Put a tolerance on the loss of direction, $1-\mu$, where $\mu$ is the mean scattering cosine per collision. Your transport code accumulates the loss, and near the top of the plot a small change in $\mu$ is a large relative change in $1-\mu$. The black curve is the reference for your case, copper atoms in argon at 400 K, treated as classical hard spheres and averaged over the thermal motion of the gas. The cheaper rules are judged by their distance from it.

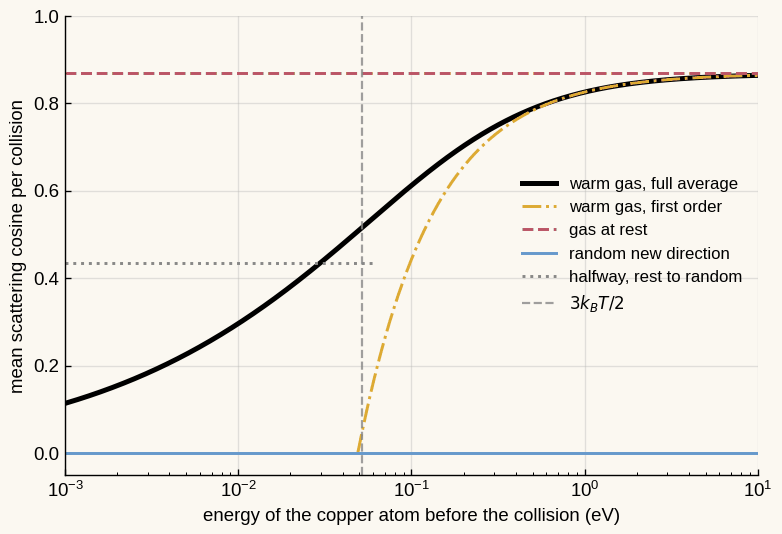

**Option 1: treat the gas as at rest (red dashed line).**
The line sits at about 0.87, so the loss is 0.13 per collision at every energy. If you accept a 10% error in the loss, black may lie at most about 0.013 below the line. That is hard to read directly, so use the shape: for a fast atom the thermal correction falls off as $1/E$, with $E$ the copper atom's energy. At 1 eV the gap is about 0.04, so elsewhere on the fast side it is roughly $0.04\ \text{eV}/E$. Setting this equal to 0.013 gives $E\approx3$ eV. Above that, the constant is good enough, and it's the simplest choice for the first collisions of freshly sputtered atoms.

**Option 2: add the first-order thermal correction (yellow).**
This is the same $1/E$ term, so it costs one extra line of code. Follow yellow leftwards from 3 eV and see how long it stays on black. At 0.2 eV they have parted: I read about 0.66 against 0.70, which means a loss of 0.34 instead of 0.30, already more than 10% too much. I'd stop using it at about 0.3 eV. Its plunge to zero further left is the expansion failing, since the thermal speeds are no longer small beside the atom's own.

**Option 3: draw a random new direction (blue).**
This sets the loss to 1. It gains on option 1 as the atom slows, but the changeover depends on what you call "closer":

- For equal absolute errors in the cosine, take the energy where black crosses the dotted line.
- For equal *factors* of error in the loss, you need the geometric mean of the two constant losses, $\sqrt{0.13\times1}\approx0.36$. That means $\mu\approx0.64$, which black reaches at about 0.12 eV.

The second crossing lies well to the right of the first. For transport I'd use the second, because a factor in the loss is what changes how quickly a beam forgets its direction. But at that changeover both constants are wrong by a factor of about 2.8, one too low and the other too high. Random directions win below it only as the better of two crude constants.

Now read black at the vertical line, where the copper atom has the mean thermal energy, and subtract the value from 1. That is the loss per collision for an atom you might already call thermalised, and it is far from complete. The centre-of-mass velocity survives each collision, and it still contains part of the copper atom's old motion.

**So, for your code:**

| Energy of the copper atom | What I'd use |
|---|---|
| above 3 eV | gas at rest |
| 0.3 to 3 eV | first-order correction |
| below 0.3 eV | full average |
| below 0.12 eV, if only a constant is allowed | random direction |

For the full average in a Monte Carlo code, draw the gas atom's velocity from the Maxwell distribution weighted by relative speed, then do the hard-sphere collision. If that routine is already written, use it at all energies and skip the switching.

Two things to check before you copy the thresholds:

1. **Temperature.** For this pair of masses the curves depend only on $E/k_BT$. At 800 K, every threshold in the table doubles.
2. **Cross-section.** Use these cosines with a hard-sphere diameter matched to the loss of direction at the energy in question. If your collision rate also counts weak, distant deflections, hard-sphere angles will make the atoms lose direction too quickly, whichever row you choose.